Dear colleague,

A load along $[100]$ makes the three families of octahedral sites in your bcc iron crystal unequal hosts for carbon. Let $\theta_p$ be the fraction of occupied sites in the family whose short axis lies along cube axis $p$. I shall derive that, in equilibrium with a stress-free part of the crystal where every family has the occupancy $\theta_0$,
\begin{equation}
\frac{\theta_p}{1-\theta_p}=\frac{\theta_0}{1-\theta_0}\,
\exp\!\left(\frac{V_0\,\lambda^{(p)}_{ij}\sigma_{ij}}{RT}\right),
\label{eq:claim}
\end{equation}
where $\sigma_{ij}$ is the local stress, $V_0$ the volume per mole of host atoms and $\lambda^{(p)}_{ij}$ the strain that carbon on family $p$ produces per unit of $\theta_p$. For an interstitial that expands the crystal equally in all directions, the work term reduces to partial molar volume times mean stress.

\section*{Premises and conventions}

Tensile stress is positive. Repeated Cartesian indices $i,j,k,l$ are summed; the family index $p$ is summed where a sum sign says so. The coordinate axes are the cube axes. The reference state is the carbon-free, stress-free crystal at temperature $T$. Strains $\varepsilon_{ij}$ are small and measured from it, and volumes of integration refer to it. The premises are these.

\begin{enumerate}
\item The host lattice is coherent and keeps its atoms. Carbon moves among the octahedral sites, and $T$ is uniform and fixed.
\item A site holds at most one carbon atom. Apart from the average strain they cause, carbon atoms do not interact, so the occupied sites within a family are distributed at random.
\item The strain of the stress-free crystal is linear in the occupancies:
\begin{equation}
\varepsilon^0_{ij}=\sum_{p=1}^{3}\lambda^{(p)}_{ij}\,\theta_p .
\label{eq:eigen}
\end{equation}
\item Stress is linear in the elastic strain $\varepsilon_{ij}-\varepsilon^0_{ij}$. The isothermal stiffness $C_{ijkl}$ is positive definite and does not depend on the occupancies.
\item The free energy at a point depends on the strain and occupancies at that point, not on their gradients.
\end{enumerate}

\section*{The sites}

Put host atoms at the corners and centre of a cube of edge $a$. The midpoint of an edge along $x$ has two host neighbours at distance $a/2$, both along $x$, and four at distance $a/\sqrt2$ in the plane normal to $x$. The centre of a face normal to $x$ has the same surroundings. These two kinds of position form family 1. A cube contains one of each, since an edge is shared by four cubes and a face by two: there are four edges along $x$ and two faces normal to $x$. A cube also contains two host atoms. Each family therefore has one site per host atom, and $\theta_p$ is also the number of moles of carbon on family $p$ per mole of host atoms.

A quarter turn about the short axis of a site leaves the crystal unchanged, so it must leave $\lambda^{(1)}_{ij}$ unchanged. The turn exchanges the 22 and 33 components, which are therefore equal. It reverses the sign of the 23 component, which therefore vanishes. Two successive quarter turns reverse the 12 and 13 components, which vanish too. Hence
\begin{equation}
\lambda^{(1)}=\begin{pmatrix}\lambda_\parallel&0&0\\0&\lambda_\perp&0\\0&0&\lambda_\perp\end{pmatrix},
\label{eq:lambda}
\end{equation}
and the other two tensors follow by moving $\lambda_\parallel$ to the second or third diagonal place.

\section*{Free energy}

Take first the stress-free crystal. With $N$ host atoms and $n$ carbon atoms on one family, the number of arrangements is $N!/[n!(N-n)!]$. Stirling's formula, $\ln m!=m\ln m-m$ to leading order for large $m$, gives with $\theta=n/N$
\begin{equation}
\frac1N\ln\frac{N!}{n!(N-n)!}\;\to\;-\theta\ln\theta-(1-\theta)\ln(1-\theta).
\label{eq:count}
\end{equation}
Each mole of carbon also adds a free energy $\mu_0$, which contains everything except this configurational term. Cubic symmetry makes $\mu_0$ the same for all families. Per mole of host atoms, the part of the free energy that depends on composition in the stress-free state is
\begin{equation}
f_{\rm ch}=\sum_p\Big\{\mu_0\theta_p+RT\big[\theta_p\ln\theta_p+(1-\theta_p)\ln(1-\theta_p)\big]\Big\}.
\label{eq:fch}
\end{equation}

Now strain the crystal away from its stress-free shape at fixed occupancies. Premise 4 makes the stored energy quadratic, so the Helmholtz energy per mole of host atoms is
\begin{equation}
f=f_{\rm host}+f_{\rm ch}
+\tfrac12V_0\,C_{ijkl}(\varepsilon_{ij}-\varepsilon^0_{ij})(\varepsilon_{kl}-\varepsilon^0_{kl}),
\label{eq:f}
\end{equation}
with $f_{\rm host}$ a constant at fixed $T$. The work done by the stress in a small strain change is $V_0\sigma_{ij}\,d\varepsilon_{ij}$, and therefore
\begin{equation}
\sigma_{ij}=\frac1{V_0}\frac{\partial f}{\partial\varepsilon_{ij}}
=C_{ijkl}(\varepsilon_{kl}-\varepsilon^0_{kl}).
\label{eq:stress}
\end{equation}

\section*{Chemical potential}

Add carbon to family $p$ while the shape and the host atoms are held fixed. For $N_{\rm h}$ moles of host atoms the total free energy is $N_{\rm h}f$ and the amount of carbon on the family is $N_{\rm h}\theta_p$. The factor $N_{\rm h}$ cancels, so the chemical potential is $\mu_p=\partial f/\partial\theta_p$ at fixed strain and fixed occupancy of the other families.

The derivative of $f_{\rm ch}$ is $\mu_0+RT[\ln\theta_p-\ln(1-\theta_p)]$, since the two constants left by differentiating the logarithms cancel. In the elastic term, $\theta_p$ enters through $\varepsilon^0_{ij}$, whose derivative is $\lambda^{(p)}_{ij}$. The symmetry $C_{ijkl}=C_{klij}$ makes the two factors contribute equally, which removes the one half, and the minus sign in front of $\varepsilon^0_{ij}$ survives:
\begin{equation}
\frac{\partial}{\partial\theta_p}\Big[\tfrac12V_0C_{ijkl}(\varepsilon_{ij}-\varepsilon^0_{ij})(\varepsilon_{kl}-\varepsilon^0_{kl})\Big]
=-V_0\lambda^{(p)}_{ij}\sigma_{ij}.
\end{equation}
Together,
\begin{equation}
\mu_p=\mu_0+RT\ln\frac{\theta_p}{1-\theta_p}-V_0\,\lambda^{(p)}_{ij}\sigma_{ij}.
\label{eq:mu}
\end{equation}

You hold the load rather than the shape, so let me repeat the step at fixed stress. The potential is then $g=f-V_0\sigma_{ij}\varepsilon_{ij}$. Write $\varepsilon_{ij}=\varepsilon^0_{ij}+S_{ijkl}\sigma_{kl}$, with $S_{ijkl}$ the compliance, the inverse of the stiffness. The elastic energy contributes $+\tfrac12V_0\sigma_{ij}S_{ijkl}\sigma_{kl}$ and the load contributes twice that amount with a minus sign, so
\begin{equation}
g=f_{\rm host}+f_{\rm ch}-V_0\sigma_{ij}\varepsilon^0_{ij}-\tfrac12V_0\sigma_{ij}S_{ijkl}\sigma_{kl}.
\label{eq:g}
\end{equation}
The last term does not contain the occupancies. Differentiating the others with respect to $\theta_p$ at fixed stress gives \eqref{eq:mu} again.

\section*{The isotropic interstitial}

To first order in strain, a mole of host atoms occupies $V_0(1+\varepsilon_{kk})$. At fixed stress, a mole of carbon therefore adds the partial molar volume
\begin{equation}
V_i=V_0\lambda_{kk}.
\label{eq:vi}
\end{equation}
If the interstitial strains the crystal equally in all directions, then $\lambda_{ij}=V_i\delta_{ij}/(3V_0)$. With the mean stress $\sigma_{\rm h}=\sigma_{kk}/3$, equation \eqref{eq:mu} becomes
\begin{equation}
\mu=\mu_0+RT\ln\frac{\theta}{1-\theta}-V_i\sigma_{\rm h}.
\label{eq:iso}
\end{equation}
A pressure $P$ gives a check on the sign. There $\sigma_{\rm h}=-P$, the stress term is $+PV_i$, and $\partial\mu/\partial P=V_i$, as the thermodynamics of a solute under pressure demands.

For the octahedral sites, $V_i=V_0(\lambda_\parallel+2\lambda_\perp)$. Under purely hydrostatic stress all three families have the same work term $V_i\sigma_{\rm h}$, so such a stress cannot tell them apart.

\section*{Equilibrium in a stress field}

Let the stress vary from place to place. The body has displacements prescribed on part of its surface and tractions $t_i$ on the rest, $S_t$. It contains a fixed total amount of carbon, free to move everywhere. Equilibrium minimises the free energy minus the work potential of the tractions. With a multiplier $\mu$ for the total carbon, the functional of the displacement field $u_i$ and the occupancy fields is
\begin{equation}
\Pi=\int\frac{f}{V_0}\,dV-\int_{S_t}t_iu_i\,dS-\mu\int\frac{1}{V_0}\sum_p\theta_p\,dV .
\label{eq:pi}
\end{equation}
The fields $u_i$ and $\theta_p$ can be varied independently. Variation of $u_i$ gives mechanical equilibrium. Variation of $\theta_p$ at fixed $u_i$, hence at fixed strain, gives at every point
\begin{equation}
\frac{\partial f}{\partial\theta_p}\bigg|_{\varepsilon}=\mu,
\qquad\text{that is,}\qquad \mu_p=\mu .
\label{eq:uniform}
\end{equation}

This stationary state is a minimum. The second derivative of the configurational term is $RT/[\theta_p(1-\theta_p)]>0$. The elastic term is a positive definite quadratic form in $\varepsilon_{ij}-\varepsilon^0_{ij}$, which is linear in the fields. So $f$ is convex in strain and occupancies together; the remaining terms of $\Pi$ are linear, and a stationary point of a convex functional minimises it.

Now define $\theta_0$ by $\mu=\mu_0+RT\ln[\theta_0/(1-\theta_0)]$. By \eqref{eq:mu} this is the occupancy wherever the stress vanishes. Setting $\mu_p=\mu$, cancelling $\mu_0$ and taking the exponential yields \eqref{eq:claim}. With \eqref{eq:iso} instead, the same steps give
\begin{equation}
\frac{\theta}{1-\theta}=\frac{\theta_0}{1-\theta_0}\exp\!\left(\frac{V_i\sigma_{\rm h}}{RT}\right).
\label{eq:isotheta}
\end{equation}
The stress in these formulas is that of \eqref{eq:stress}. It includes the part caused by the misfit of the carbon itself, so in a nonuniform body it has to be found together with the occupancies.

\section*{Load along [100]}

Let $\sigma_{11}=\sigma$ and let all other components vanish. By \eqref{eq:lambda}, family 1 has the work term $V_0\lambda_\parallel\sigma$, and families 2 and 3 each have $V_0\lambda_\perp\sigma$. With
\begin{equation}
A=\exp\frac{V_0\lambda_\parallel\sigma}{RT},\qquad
B=\exp\frac{V_0\lambda_\perp\sigma}{RT},\qquad
z=\frac{\theta_0}{1-\theta_0},
\end{equation}
the occupancies are
\begin{equation}
\theta_1=\frac{Az}{1+Az},\qquad \theta_2=\theta_3=\frac{Bz}{1+Bz}.
\label{eq:occ}
\end{equation}

How does the total compare with what \eqref{eq:isotheta} would give for three families, each with the average work term $V_i\sigma/3$? As a function of its exponent $w$, the occupancy $\theta=ze^w/(1+ze^w)$ has the second derivative $\theta(1-\theta)(1-2\theta)$, which is positive below half filling. The mean of a convex function is at least the function of the mean. If every $\theta_p$ is below one half, the isotropic formula therefore underestimates the total carbon whenever $\lambda_\parallel\neq\lambda_\perp$ and $\sigma\neq0$.

If the uniformly loaded bar is closed, $z$ is no longer set from outside. The total $c=\theta_1+\theta_2+\theta_3$ per host atom fixes it. Inserting \eqref{eq:occ} and clearing denominators gives
\begin{equation}
AB(3-c)z^2+Qz-c=0,\qquad Q=A+2B-c(A+B).
\label{eq:quad}
\end{equation}
For $0<c<3$ the product of the roots is negative, so one root is positive:
\begin{equation}
z=\frac{2c}{Q+\sqrt{Q^2+4AB(3-c)c}} .
\label{eq:z}
\end{equation}
Carbon then moves between families without changing the total. Before loading, each holds $c/3$. By \eqref{eq:eigen}, with $\theta_2+\theta_3=c-\theta_1$, the redistribution changes the stress-free strain along the load by
\begin{equation}
\Delta\varepsilon^0_{11}=(\lambda_\parallel-\lambda_\perp)\left(\theta_1-\frac c3\right).
\label{eq:extra}
\end{equation}

\section*{Numbers for a bar of iron}

Consider a bar at 300 K whose uniform gauge section carries an elastic strain $e=\varepsilon_{11}-\varepsilon^0_{11}$ of 0.1 percent along $[100]$, with free sides. The compiled stiffnesses of bcc iron at 300 K, listed by Xianwei Sha (2006), are $C_{11}=$ 232.2 GPa and $C_{12}=$ 135.6 GPa; I use them as the isothermal constants of the model. Zero lateral stress requires the lateral elastic strain $-C_{12}e/(C_{11}+C_{12})$. Inserting it in the axial stress gives
\begin{equation}
\sigma=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}\,e,
\label{eq:young}
\end{equation}
which is 132 MPa.

For the carbon I take assumed model parameters: $V_0=$ 7 cm$^3$ per mole of host atoms, $\lambda_\parallel=$ 0.9 and $\lambda_\perp=$ −0.1. The occupancies below are therefore the model's. Equation \eqref{eq:vi} gives $V_i=$ 4.90 cm$^3$/mol. The work terms are 833 J/mol for family 1 and −92.6 J/mol for the other two, against $RT=$ 2490 J/mol. Hence $A=$ 1.396 and $B=$ 0.9636.

Let the unloaded occupancy be 100 per million sites in every family. In the open case, the gauge section is in equilibrium with stress-free ends that have this occupancy. In the closed case, the whole bar is loaded uniformly and keeps its carbon. The table lists occupied sites per million sites of a family; the total is per million host atoms.

\begin{center}
\begin{tabular}{lccc}
 & family 1 & family 2 or 3 & total\\
\hline
no load & 100.0 & 100.0 & 300.0\\
loaded, open & 139.6 & 96.4 & 332.4\\
loaded, closed & 126.0 & 87.0 & 300.0
\end{tabular}
\end{center}

Tension fills the sites whose short axis lies along the load and depletes the others. In the open case the isotropic formula \eqref{eq:isotheta} would give a total of 327.1 per million host atoms, below the anisotropic total, as the convexity argument requires. In the closed case the total stays fixed, yet family 1 now holds 42.0 percent of the carbon instead of one third. By \eqref{eq:extra}, at held stress this redistribution lengthens your bar by 26.0 parts per million, or 2.60 percent of the elastic strain.

The plot below shows the occupancies of the families against the elastic strain $e$ along $[100]$, at 300 K, with an unloaded occupancy of 100 per million sites and the same model parameters. Compression reverses the preference and favours families 2 and 3. For each family, the closed bar has a lower occupancy than the open one in tension and a higher one in compression.

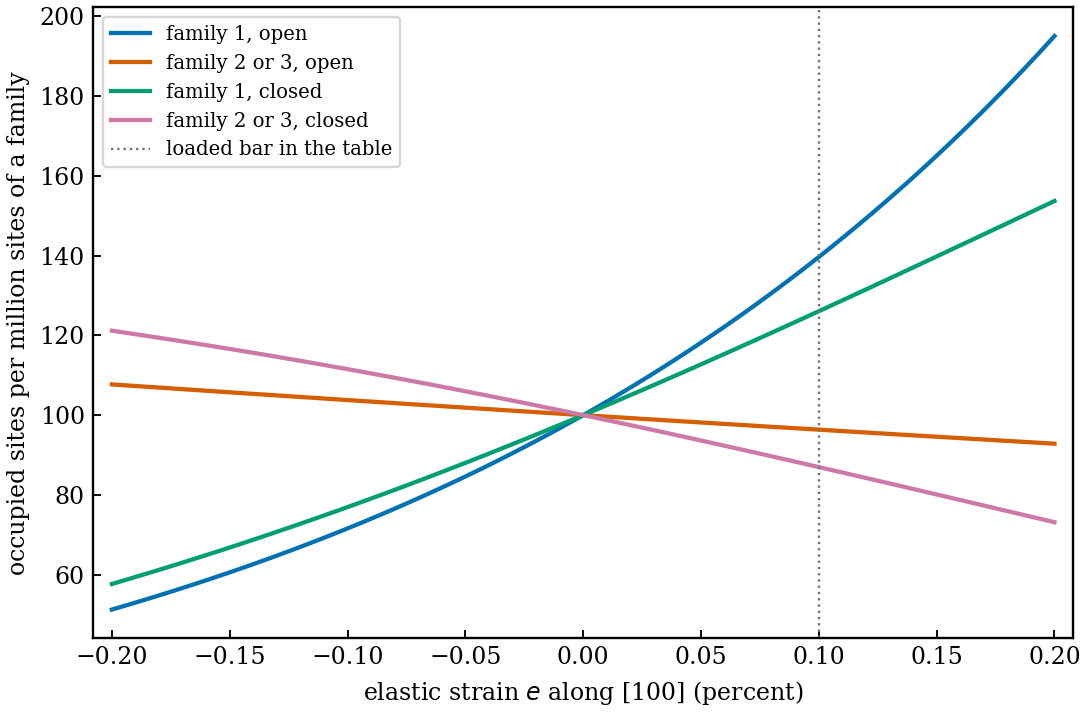

